# How wide is the adsorption hysteresis loop of an attractive leveller film?

> I am modelling a quaternary ammonium leveller that adsorbs on a copper cathode. I describe the film by the Frumkin isotherm
> $$Kc=\frac{\theta}{1-\theta}\,e^{-g\theta},$$
> with coverage $\theta$, bath concentration $c$ and an attraction parameter $g$ = 5. When I raise $c$ slowly, the model film jumps from sparse to dense. When I lower $c$ again, it jumps back at a smaller concentration. Where do the two jumps come from, and how far apart are they on a logarithmic concentration axis?

The jumps sit at the two turning points of the isotherm. For $g>4$ their separation is

$$\Delta\ln c=g s-4\,\mathrm{artanh}\,s,\qquad s=\sqrt{1-\frac4g}.$$

The seven problems below build this result and then evaluate it for your film.

**Conventions.** $\ln$ is the natural logarithm, and $0<\theta<1$. Positive $g$ means attraction between adsorbed molecules. The width is the logarithm of the upward-jump concentration minus that of the downward-jump concentration. Temperature, electrode potential and the rest of the bath composition are held fixed, and $K$ and $g$ are taken as constants under these conditions.

## Problem 1: Where the isotherm comes from

A surface has $N$ equivalent sites, each empty or holding one leveller molecule. Each site has $z$ neighbours, and two molecules on neighbouring sites contribute an energy $-w$, with $w>0$. A single adsorbed molecule contributes a free energy $\varepsilon$, which includes displaced water and the response of the counterions. Take the occupation as random and the bath as an ideal dilute solution. Derive the isotherm and identify $g$.

**Solution.** There are $Nz/2$ neighbour pairs. With random occupation, a pair is filled with probability $\theta^2$, so the interaction energy is $-Nzw\theta^2/2$. For large $N$, Stirling's formula gives the entropy of placing $N\theta$ molecules on $N$ sites as $-Nk_BT^{0}[\theta\ln\theta+(1-\theta)\ln(1-\theta)]$, where $T^0=1$. The free energy per site, in units of $k_BT$, is therefore

$$f(\theta)=\frac{\varepsilon}{k_BT}\theta+\theta\ln\theta+(1-\theta)\ln(1-\theta)-\frac g2\theta^2,\qquad g=\frac{zw}{k_BT}.$$

Its derivative is the chemical potential of the adsorbed leveller:

$$\frac{\mu_{\rm ads}}{k_BT}=\frac{\varepsilon}{k_BT}+\ln\frac{\theta}{1-\theta}-g\theta.$$

In the bath, $\mu_{\rm bath}=\mu^\circ+k_BT\ln(c/c^\circ)$, where $c^\circ$ is the reference concentration. Setting the two chemical potentials equal gives

$$\ln(Kc)=\ln\frac{\theta}{1-\theta}-g\theta\equiv y(\theta),\qquad K=\frac{1}{c^\circ}\exp\!\left(\frac{\mu^\circ-\varepsilon}{k_BT}\right).$$

Exponentiating gives the stated isotherm. The function $y(\theta)$ carries the rest of the argument, because a vertical distance in $y$ is a distance in $\ln c$ when $K$ is constant.

## Problem 2: When one concentration allows three coverages

Find the condition on $g$ for $y(\theta)$ to have two turning points, and locate them.

**Solution.** Differentiate:

$$y'(\theta)=\frac1\theta+\frac1{1-\theta}-g=\frac{1}{\theta(1-\theta)}-g.$$

The product $\theta(1-\theta)$ has its largest value, $1/4$, at $\theta=1/2$. Hence $1/[\theta(1-\theta)]\ge4$, which separates two cases.

- For $g\le4$, $y'$ is never negative, and it vanishes at most at the single point $\theta=1/2$. The isotherm rises throughout and each $c$ fixes one coverage.
- For $g>4$, $y'$ is negative in an interval around $\theta=1/2$. The isotherm folds back.

The ends of that interval satisfy $\theta(1-\theta)=1/g$, or $\theta^2-\theta+1/g=0$. The roots are

$$\theta_\pm=\frac{1\pm s}{2},\qquad s=\sqrt{1-\frac4g}.$$

These are the spinodal coverages. As $\theta$ grows from 0 to 1, $y$ rises from $-\infty$ to a local maximum at $\theta_-$, falls to a local minimum at $\theta_+$, and rises to $+\infty$. A value of $\ln(Kc)$ strictly between $y(\theta_+)$ and $y(\theta_-)$ is therefore met three times: once on the sparse branch, once on the middle branch and once on the dense branch.

## Problem 3: The distance between the turning points

Evaluate $y(\theta_-)-y(\theta_+)$ in closed form.

**Solution.** Since $1-\theta_-=\theta_+$, the occupation ratio at the lower coverage is

$$\frac{\theta_-}{1-\theta_-}=\frac{1-s}{1+s}.$$

The identity $\mathrm{artanh}\,s=\tfrac12\ln\frac{1+s}{1-s}$ turns its logarithm into $-2\,\mathrm{artanh}\,s$. At $\theta_+$ the logarithm has the opposite sign. Therefore

$$y(\theta_-)=-\frac g2+\frac{gs}{2}-2\,\mathrm{artanh}\,s,$$

$$y(\theta_+)=-\frac g2-\frac{gs}{2}+2\,\mathrm{artanh}\,s.$$

The common term $-g/2$ cancels in the difference:

$$\boxed{\Delta\ln c=y(\theta_-)-y(\theta_+)=gs-4\,\mathrm{artanh}\,s}$$

The constant $K$ has cancelled as well. It moves the loop along the $\ln c$ axis without changing its width.

The sum of the two values is $-g$, so the turning points lie symmetrically about $\ln(Kc)=-g/2$:

$$y(\theta_\mp)=-\frac g2\pm\frac{\Delta\ln c}{2}.$$

## Problem 4: Sign and growth of the width

The width is a difference of two positive terms. Show that it is positive for every $g>4$, and find how it opens at the threshold.

**Solution.** Inverting the definition of $s$ gives $g=4/(1-s^2)$, with $0<s<1$. In terms of $s$,

$$\Delta\ln c=\frac{4s}{1-s^2}-4\,\mathrm{artanh}\,s.$$

Its derivative is

$$\frac{d\,\Delta\ln c}{ds}=\frac{4(1+s^2)}{(1-s^2)^2}-\frac{4}{1-s^2}=\frac{8s^2}{(1-s^2)^2}>0.$$

The width vanishes at $s=0$ and rises from there, so it is positive for every $g>4$.

The expansion $s^2/(1-s^2)^2=\sum_{n\ge1}n\,s^{2n}$ can be integrated term by term for $0<s<1$:

$$\Delta\ln c=\sum_{n=1}^{\infty}\frac{8n}{2n+1}s^{2n+1}=\frac83s^3+\frac{16}{5}s^5+\cdots$$

Near the threshold, $s^2=(g-4)/g$ tends to $(g-4)/4$. The leading behaviour is then

$$\Delta\ln c\simeq\frac{(g-4)^{3/2}}{3}.$$

The loop opens with zero initial slope in $g$.

The slope at any $g>4$ follows by differentiating the boxed formula:

$$\frac{d\,\Delta\ln c}{dg}=s+\left(g-\frac{4}{1-s^2}\right)\frac{ds}{dg}=s.$$

The bracket vanishes because $g=4/(1-s^2)$. A small change $\delta g$ thus changes the width by $s\,\delta g$ to first order.

## Problem 5: Why a sweep jumps at the turning points

Let the film stay laterally uniform. Molecules adsorb at the rate $k_ac(1-\theta)$ and desorb at the rate $k_d\theta e^{-g\theta}$, with $K=k_a/k_d$. The attraction thus slows desorption. Determine which branches are stable, and follow the film through a slow concentration cycle.

**Solution.** The rate equation is

$$\frac{d\theta}{dt}=k_ac(1-\theta)-k_d\theta e^{-g\theta}=k_d(1-\theta)\left[Kc-e^{y(\theta)}\right].$$

Its steady states satisfy $Kc=e^{y(\theta)}$, which is the Frumkin isotherm. For a small deviation $\delta\theta$ from a steady state, the bracket changes by $-e^{y}y'\,\delta\theta$. Since $(1-\theta)e^{y}=\theta e^{-g\theta}$,

$$\frac{d\,\delta\theta}{dt}=-k_d\,\theta e^{-g\theta}\,y'(\theta)\,\delta\theta.$$

The deviation decays where $y'>0$ and grows where $y'<0$. The sparse and dense branches are stable; the middle branch is unstable.

Now vary $c$ in the quasi-static limit, in which the film has time to relax at each concentration.

1. **Upward sweep.** The film follows the sparse branch to $\theta_-$. Just above that concentration, $Kc$ exceeds $e^{y(\theta)}$ at every coverage below the dense branch. The rate $d\theta/dt$ is positive there, so the film fills until it reaches the dense branch.
2. **Downward sweep.** The film follows the dense branch to $\theta_+$. Just below that concentration, $Kc$ is smaller than $e^{y(\theta)}$ at every coverage above the sparse branch. The film empties until it reaches the sparse branch.

The jump concentrations are

$$c_\uparrow=\frac{e^{y(\theta_-)}}{K},\qquad c_\downarrow=\frac{e^{y(\theta_+)}}{K}.$$

Their ratio is $c_\uparrow/c_\downarrow=\exp(gs-4\,\mathrm{artanh}\,s)$. The distance from Problem 3 is therefore the hysteresis width of a uniform film under a quasi-static sweep.

## Problem 6: Where the two films are in equilibrium

Find the concentration at which the sparse and dense films have equal grand potential. What loop width results if the film converts to the state of lower grand potential at each concentration?

**Solution.** Up to a constant, the grand potential per site in units of $k_BT$ is

$$\omega(\theta)=\theta\ln\theta+(1-\theta)\ln(1-\theta)-\frac g2\theta^2-\theta\ln(Kc).$$

Its derivatives are $\omega'=y(\theta)-\ln(Kc)$ and $\omega''=y'(\theta)$. The two stable branches are therefore minima of $\omega$, and the middle branch is a maximum.

Set $\ln(Kc)=-g/2$. The last two terms combine to

$$-\frac g2\theta^2+\frac g2\theta=\frac g2\theta(1-\theta).$$

Now $\omega$ is unchanged when $\theta$ is replaced by $1-\theta$. The two minima are mirror images with equal grand potential, and the equilibrium concentration is

$$c_{\rm eq}=\frac{e^{-g/2}}{K}.$$

To find the coverages there, write $\theta=(1+m)/2$. The isotherm becomes $2\,\mathrm{artanh}\,m=gm/2$, or

$$m=\tanh\frac{gm}{4}.$$

The positive solution gives the dense film and its negative gives the sparse film.

Along the two branches $\omega'=0$, so the difference of their grand potentials obeys

$$\frac{d(\omega_{\rm dense}-\omega_{\rm sparse})}{d\ln c}=-(\theta_{\rm dense}-\theta_{\rm sparse})<0.$$

Above $c_{\rm eq}$ the dense film has the lower grand potential; below it the sparse film does. A film that converts to the lower state at each concentration switches at $c_{\rm eq}$ in both directions, and its loop has zero width. The spinodal width belongs to a film that remains in its metastable state up to the turning point.

## Problem 7: The quaternary ammonium leveller film

Apply the results to the model film with $g$ = 5. For the concentration scale, use an assumed adsorption constant $K$ = 10 m³/mol. Find the loop width, the jump concentrations and the coverages before and after each jump.

**Solution.** Here $g>4$, so the film is bistable. The auxiliary parameter is

$$s=\sqrt{1-\frac4g},$$

which equals 0.4472. The two terms of the width are $gs$ = 2.236 and $4\,\mathrm{artanh}\,s$ = 1.925. Their difference is

**$\Delta\ln c$ = 0.311.**

On a decadic axis the same width is 0.135 decades. The upward jump occurs at a concentration 1.37 times that of the downward jump. These three results depend on $g$ alone and do not use the assumed $K$.

The coverages just before the jumps are $\theta_-$ = 0.276 and $\theta_+$ = 0.724. To find where the film lands, solve $y(\theta)=y(\theta_-)$ on the dense branch and $y(\theta)=y(\theta_+)$ on the sparse branch. Together with $c_\uparrow$ and $c_\downarrow$ from Problem 5, this gives the complete cycle:

| Sweep | Jump concentration (mol/m³) | Coverage before | Coverage after |
|---|---:|---:|---:|
| Upward | 0.00959 | 0.276 | 0.893 |
| Downward | 0.00703 | 0.724 | 0.107 |

The two landing coverages add up to 1. This follows from $y(1-\theta)=-g-y(\theta)$, which maps one jump onto the other.

Coverage $\theta$ runs along the horizontal axis of the plot, and the curve gives $\ln(Kc)$ from the isotherm at fixed $g$ = 5. The horizontal lines touch the curve at its two turning points, where the film jumps, and their vertical distance is the loop width $\Delta\ln c$ = 0.311. Each line meets the curve once more, at the coverage where the film lands.

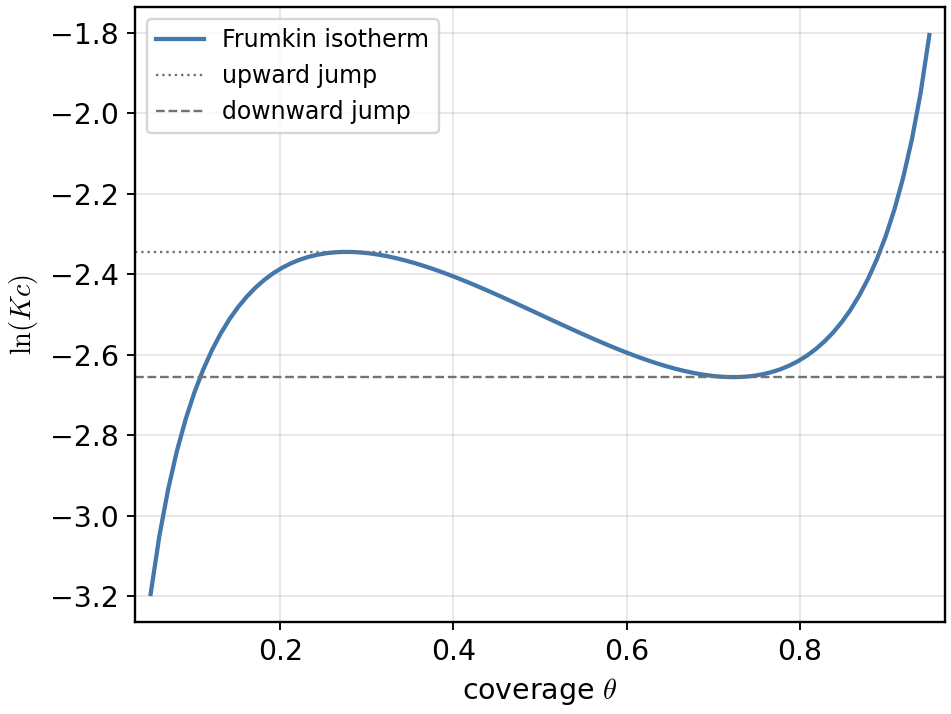

The equilibrium concentration is $c_{\rm eq}$ = 0.00821 mol/m³. At this one concentration the equation $m=\tanh(gm/4)$ gives $m$ = 0.710. A film that arrived from the sparse side has coverage 0.145, and one that arrived from the dense side has coverage 0.855. The bath concentration by itself does not fix the state of the film; its history selects the branch.

Starting from $c_{\rm eq}$, the concentration must rise by 16.8 % to fill a sparse film, or fall by 14.4 % to empty a dense one. A quasi-static concentration cycle that stays between these limits leaves the uniform film on its original branch. A cycle that passes both limits switches it between sparse and dense.